# Activation–diffusion trade-off at fixed spike shape

A dopant in a model semiconductor is activated by one thermal process and spread by another during the same spike anneal. Activation is process 1 and diffusion is process 2. The activation energies satisfy $0<E_1<E_2$, so activation is the wanted process with the weaker temperature dependence.

## Premises and result

The wafer temperature rises linearly from $T_0$ to the peak $T_p$ at the rate $\beta_u$, then falls linearly from $T_p$ to $T_0$ at the rate $\beta_d$. Both rates are positive magnitudes, temperatures are absolute, and there is no dwell at the peak. The time origin $t=0$ is the peak. Fixed spike shape means that this pair of straight ramps and the end temperature $T_0$ are kept while $\beta_u$, $\beta_d$ and $T_p$ may be changed.

The two processes follow

$$K_i(T)=A_i\,e^{-E_i/k_BT},\qquad i=1,2,$$

with constant $A_i>0$ and $E_i$. Their thermal budgets are

$$B_i=\int K_i\bigl(T(t)\bigr)\,dt .$$

Activation is taken as first order, so $K_1$ is a rate, $B_1$ is a pure number, and the activated fraction of an initially inactive population is $1-e^{-B_1}$. For diffusion, $K_2$ is the diffusivity and $B_2$ is an area. In one dimension, with a diffusivity uniform in space and no boundaries, the variance of the dopant profile grows by $2B_2$.

The following abbreviations are used:

$$S=\frac1{\beta_u}+\frac1{\beta_d},\qquad x_i=\frac{E_i}{k_BT_p},\qquad \eta=\frac{T_0}{T_p},\qquad \rho=\frac{B_2}{B_1}.$$

Here $0<\eta<1$. "Leading order" means the limit $x_1\to\infty$ with $E_2/E_1$ and $\eta$ fixed. The result has three parts.

1. At given $T_p$ and $T_0$, the ratio $\rho$ does not depend on $\beta_u$ or $\beta_d$.
2. To leading order,
$$\rho\simeq\rho_0=\frac{A_2}{A_1}\,\frac{E_1}{E_2}\,\exp\!\left[\frac{E_1-E_2}{k_BT_p}\right].$$
3. If the activation budget $B_1$ is held fixed, faster ramps require a higher peak. For $E_1<E_2$ this raises the diffusion budget $B_2$.

## First derivation: expansion in time about the peak

**One ramp.** Let $\tau\ge0$ be the time before the peak on heating, or after it on cooling. On a ramp of rate $\beta$,

$$T=T_p-\beta\tau,\qquad 0\le\tau\le\frac{T_p-T_0}{\beta}.$$

For a process with energy $E$, prefactor $A$ and $x=E/k_BT_p$, the exponent measured from its peak value is

$$\frac{E}{k_BT}-x=x\left[\frac{1}{1-\beta\tau/T_p}-1\right]=\frac{x\beta\tau/T_p}{1-\beta\tau/T_p}.$$

The scaled time $z=x\beta\tau/T_p$ turns the right-hand side into $z/(1-z/x)$, and $d\tau=T_p\,dz/(x\beta)$. The ramp therefore contributes

$$\frac{A\,T_p\,e^{-x}}{x\,\beta}\,J(x),\qquad J(x)=\int_0^{x(1-\eta)}\exp\!\left[-\frac{z}{1-z/x}\right]dz .$$

The integral $J$ does not contain $\beta$.

**Both ramps.** Adding heating and cooling gives

$$B_i=S\,A_i\,T_p\,\frac{e^{-x_i}}{x_i}\,J(x_i).$$

The ratio is

$$\rho=\frac{A_2}{A_1}\,\frac{E_1}{E_2}\,e^{-(x_2-x_1)}\,\frac{J(x_2)}{J(x_1)}=\rho_0\,\frac{J(x_2)}{J(x_1)} .$$

The factor $S$ has cancelled without approximation. This proves part 1.

**The limit.** In the range of integration $0<1-z/x\le1$, so the integrand of $J$ lies between 0 and $e^{-z}$. At fixed $z$ it tends to $e^{-z}$ as $x\to\infty$, while the upper limit tends to infinity. Dominated convergence gives

$$J(x)\to\int_0^\infty e^{-z}\,dz=1 .$$

Hence $\rho/\rho_0\to1$, which is part 2. Each budget separately has the leading form

$$B_i\simeq S\,\frac{k_BT_p^2}{E_i}\,A_i\,e^{-E_i/k_BT_p}.$$

The factor $E_1/E_2$ in $\rho_0$ is thus the ratio of two effective durations, $Sk_BT_p^2/E_2$ for diffusion and $Sk_BT_p^2/E_1$ for activation.

**The first correction.** Write

$$\frac{z}{1-z/x}=z+w,\qquad w=\frac{z^2}{x-z}\ge0 .$$

For $w\ge0$, $1-w\le e^{-w}\le1-w+w^2/2$. In the range of integration $x-z\ge\eta x$, so

$$w\le\frac{z^2}{\eta x},\qquad 0\le w-\frac{z^2}{x}=\frac{z^3}{x(x-z)}\le\frac{z^3}{\eta x^2}.$$

It follows that

$$\left|e^{-w}-1+\frac{z^2}{x}\right|\le\frac1{x^2}\left(\frac{z^3}{\eta}+\frac{z^4}{2\eta^2}\right).$$

After multiplication by $e^{-z}$ and integration, the right-hand side gives a term of order $x^{-2}$. Extending the integral of $e^{-z}(1-z^2/x)$ to infinity changes it by an amount that decays exponentially in $x$. Since $\int_0^\infty z^2e^{-z}dz=2$,

$$J(x)=1-\frac2x+O(x^{-2}).$$

The ratio to the next order is therefore

$$\rho=\rho_0\left[1+2k_BT_p\left(\frac1{E_1}-\frac1{E_2}\right)+O(x_1^{-2})\right].$$

For $E_1<E_2$ the first correction is positive.

**Ramp rates at fixed activation.** Now use the leading forms of both budgets and vary $S$ and $T_p$ together so that $B_1$ stays constant. The logarithmic differential of $B_1$ gives

$$d\ln S+\left(\frac{2}{T_p}+\frac{E_1}{k_BT_p^2}\right)dT_p=0 .$$

The leading ratio changes by

$$d\ln\rho_0=\frac{E_2-E_1}{k_BT_p^2}\,dT_p .$$

At constant $B_1$ the changes of $\ln B_2$ and $\ln\rho_0$ are equal. Elimination of $dT_p$ yields

$$\left(\frac{\partial\ln B_2}{\partial\ln S}\right)_{B_1}=-\frac{E_2-E_1}{E_1+2k_BT_p}.$$

Faster ramps reduce $S$. The derivative is negative for $E_1<E_2$, so $B_2$ increases, which is part 3 in the leading forms.

## Second derivation: growth of the budget with peak temperature

This route makes no expansion in time. It treats each budget as a function of the peak temperature and compares its derivative with that of a known function.

**A differential equation.** A temperature interval $dT$ between $T_0$ and $T_p$ is crossed once on heating, in the time $dT/\beta_u$, and once on cooling, in the time $dT/\beta_d$. The total time spent in it is $S\,dT$. If the peak is raised by $dT_p$ at fixed $S$ and $T_0$, the time spent in every lower interval is unchanged and a new interval is added at the top. Hence

$$\frac{\partial B_i}{\partial T_p}=S\,K_i(T_p),\qquad B_i=0\ \text{ at }\ T_p=T_0 .$$

The solution is

$$B_i=S\int_{T_0}^{T_p}K_i(T)\,dT .$$

Both budgets carry the same factor $S$, so $\rho$ is independent of the ramp rates. This is part 1.

**A comparison function.** Define

$$F_i(T)=\frac{k_BT^2}{E_i}\,K_i(T).$$

Since $dK_i/dT=E_iK_i/(k_BT^2)$, the product rule gives

$$\frac{dF_i}{dT}=K_i(T)\left(1+\frac{2k_BT}{E_i}\right).$$

For $T_0<T<T_p$ the bracket lies between 1 and $1+2/x_i$. Integration from $T_0$ to $T_p$ gives

$$\frac{B_i}{S}<F_i(T_p)-F_i(T_0)<\left(1+\frac2{x_i}\right)\frac{B_i}{S}.$$

Let

$$\delta_i=\frac{F_i(T_0)}{F_i(T_p)}=\eta^2\exp\!\left[-x_i\left(\frac1\eta-1\right)\right].$$

Then the budget is enclosed by

$$\frac{1-\delta_i}{1+2/x_i}<\frac{B_i}{S\,F_i(T_p)}<1-\delta_i .$$

**The ratio.** The comparison functions satisfy $F_2(T_p)/F_1(T_p)=\rho_0$. Dividing the lower bound for process 2 by the upper bound for process 1, and then the upper by the lower, gives

$$\frac{1-\delta_2}{1-\delta_1}\,\frac1{1+2/x_2}<\frac{\rho}{\rho_0}<\frac{1-\delta_2}{1-\delta_1}\left(1+\frac2{x_1}\right).$$

As $x_1\to\infty$ at fixed $E_2/E_1$ and $\eta$, both $\delta_i$ and both $1/x_i$ vanish. The two bounds meet at 1, and part 2 follows.

**Ramp rates at fixed activation.** The local ratio of the two processes is

$$q(T)=\frac{K_2(T)}{K_1(T)}=\frac{A_2}{A_1}\exp\!\left[-\frac{E_2-E_1}{k_BT}\right].$$

For $E_1<E_2$ it rises with $T$. The ratio of budgets is its average with weight $K_1$:

$$\rho=\frac{\int_{T_0}^{T_p}K_1\,q\,dT}{\int_{T_0}^{T_p}K_1\,dT}<q(T_p).$$

Differentiation with respect to the upper limit gives

$$\frac{\partial\rho}{\partial T_p}=\frac{K_1(T_p)}{\int_{T_0}^{T_p}K_1\,dT}\,\bigl[q(T_p)-\rho\bigr]>0 .$$

Holding $B_1=S\int_{T_0}^{T_p}K_1dT$ constant while $S$ decreases requires a larger integral, hence a higher $T_p$. Then $\rho$ rises, and so does $B_2=\rho B_1$. Part 3 is thereby proved without the leading-order limit.

For $E_1>E_2$, $q$ falls with $T$ and the last inequality reverses. Faster ramps with a raised peak then reduce diffusion at fixed activation. At an unchanged peak, for either order of the energies, faster ramps reduce both budgets by the same factor and leave $\rho$ as it was.

## What each route assumes

Both routes assume constant $A_i$ and $E_i$, processes that respond to the instantaneous temperature alone, linear ramps with a common end temperature $T_0$, and no dwell at the peak. Both obtain the cancellation of $S$ without a large-energy limit. The formula $\rho_0$ needs $E_i/k_BT_p\to\infty$ with $E_2/E_1$ and $T_0/T_p$ fixed.

**The first route** uses the linear dependence of $T$ on time to write the exponent in the scaled time $z$. Its limit rests on dominated convergence. Its correction also uses $\eta>0$ to bound the remainder. Its formula for the response to ramp rate assumes that the leading forms represent the budgets.

**The second route** uses the time spent per unit temperature, which is the constant $S$ between $T_0$ and $T_p$. Its limit rests on an inequality between derivatives, and it supplies bounds at finite $x_i$. Its statement about ramp rates uses the monotonic rise of $q(T)$, which follows from $E_1<E_2$, and does not use large $x_i$.

## When a soak gives less diffusion

Consider an ideal soak at constant temperature $T_s$ for a time $t_s$, with the budgets of its own ramps set to zero. Its ratio of budgets is $q(T_s)$. For the same $B_1$ as the spike, its duration is

$$t_s=\frac{B_1}{K_1(T_s)},$$

and it produces less diffusion if $q(T_s)<\rho$. With $\rho$ replaced by $\rho_0$, this condition becomes

$$\frac1{T_s}>\frac1{T_*},\qquad \frac1{T_*}=\frac1{T_p}+\frac{k_B\ln(E_2/E_1)}{E_2-E_1}.$$

The second term is positive, so $T_*<T_p$. A soak must therefore be cooler than the peak by a finite amount to match the spike, because the spike collects part of its budget below $T_p$. Lowering $T_s$ further reduces $q(T_s)$ and lengthens $t_s$.

## A numerical model

Take a spike with $T_p=$ 1300 K, $T_0=$ 800 K, $\beta_u=$ 200 K/s and $\beta_d=$ 50 K/s. The model semiconductor has the assumed parameters $A_1=$ 10¹⁰ s⁻¹, $E_1=$ 2.5 eV, $A_2=$ 1 cm²/s and $E_2=$ 3.5 eV. All results below belong to this model.

The scaled energies are $x_1=$ 22.3 and $x_2=$ 31.2. The integrals $J(x_i)$ are evaluated by numerical quadrature.

| Quantity | Leading form | With quadrature for $J$ |
|---|---:|---:|
| $B_1$ | 2.96 | 2.73 |
| $B_2$ (nm²) | 2.81 | 2.64 |
| $\rho$ (nm²) | 0.949 | 0.970 |

The quadrature gives $\rho/\rho_0=$ 1.023; the formula with the first correction gives 1.026.

**Faster ramps.** Multiply both ramp rates by $m=$ 4 and restore the leading form of $B_1$ by raising the peak to $T_p'$. The new peak obeys

$$\left(\frac{T_p'}{T_p}\right)^2\exp\!\left[\frac{E_1}{k_B}\left(\frac1{T_p}-\frac1{T_p'}\right)\right]=m .$$

Its solution is $T_p'=$ 1378 K. The leading diffusion budget is then multiplied by

$$\exp\!\left[\frac{E_2-E_1}{k_B}\left(\frac1{T_p}-\frac1{T_p'}\right)\right],$$

which equals 1.66. The faster spike gives more diffusion for the same activation.

The diffusion budget rises with ramp rate for $E_2>E_1$, stays constant for $E_2=E_1$ and falls for $E_2<E_1$. The curves show the leading form of $B_2$, relative to its value at $m=1$, for three values of $E_2$. The activation energy $E_1=$ 2.5 eV and the leading form of $B_1$ are held fixed, and the peak is raised from 1300 K as $m$ increases.

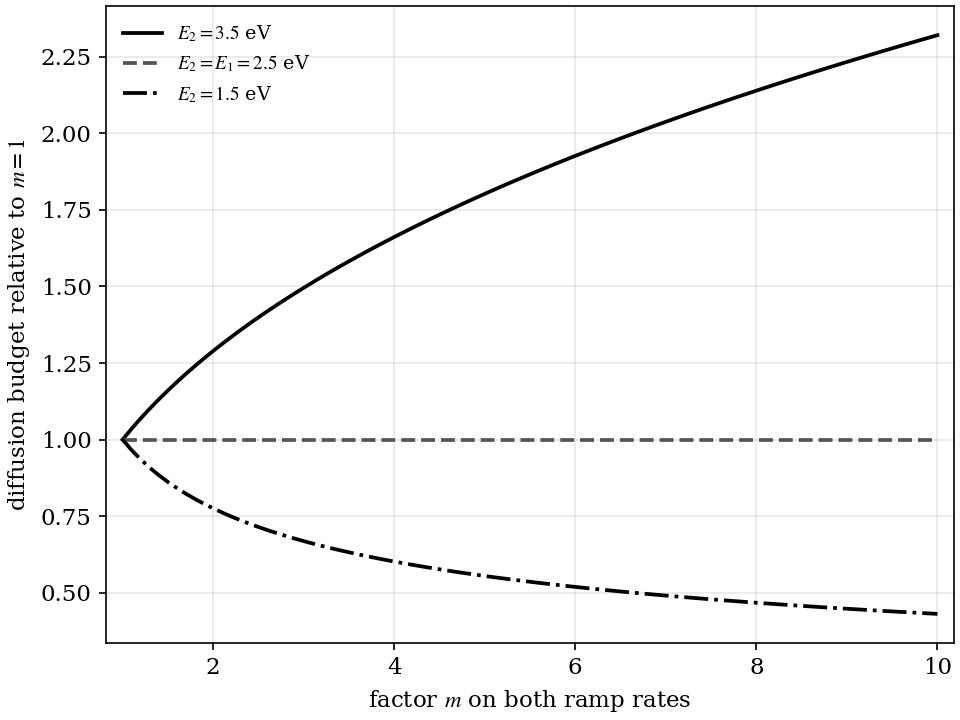

**A soak.** The threshold temperature is $T_*=$ 1253 K. A soak at $T_s=$ 1150 K lies below it. To reach the quadrature value of $B_1$ it lasts 24.6 s and gives $B_2=$ 1.13 nm², compared with 2.64 nm² for the original spike. With $E_1<E_2$, the cooler and longer anneal achieves the same activation with less diffusion.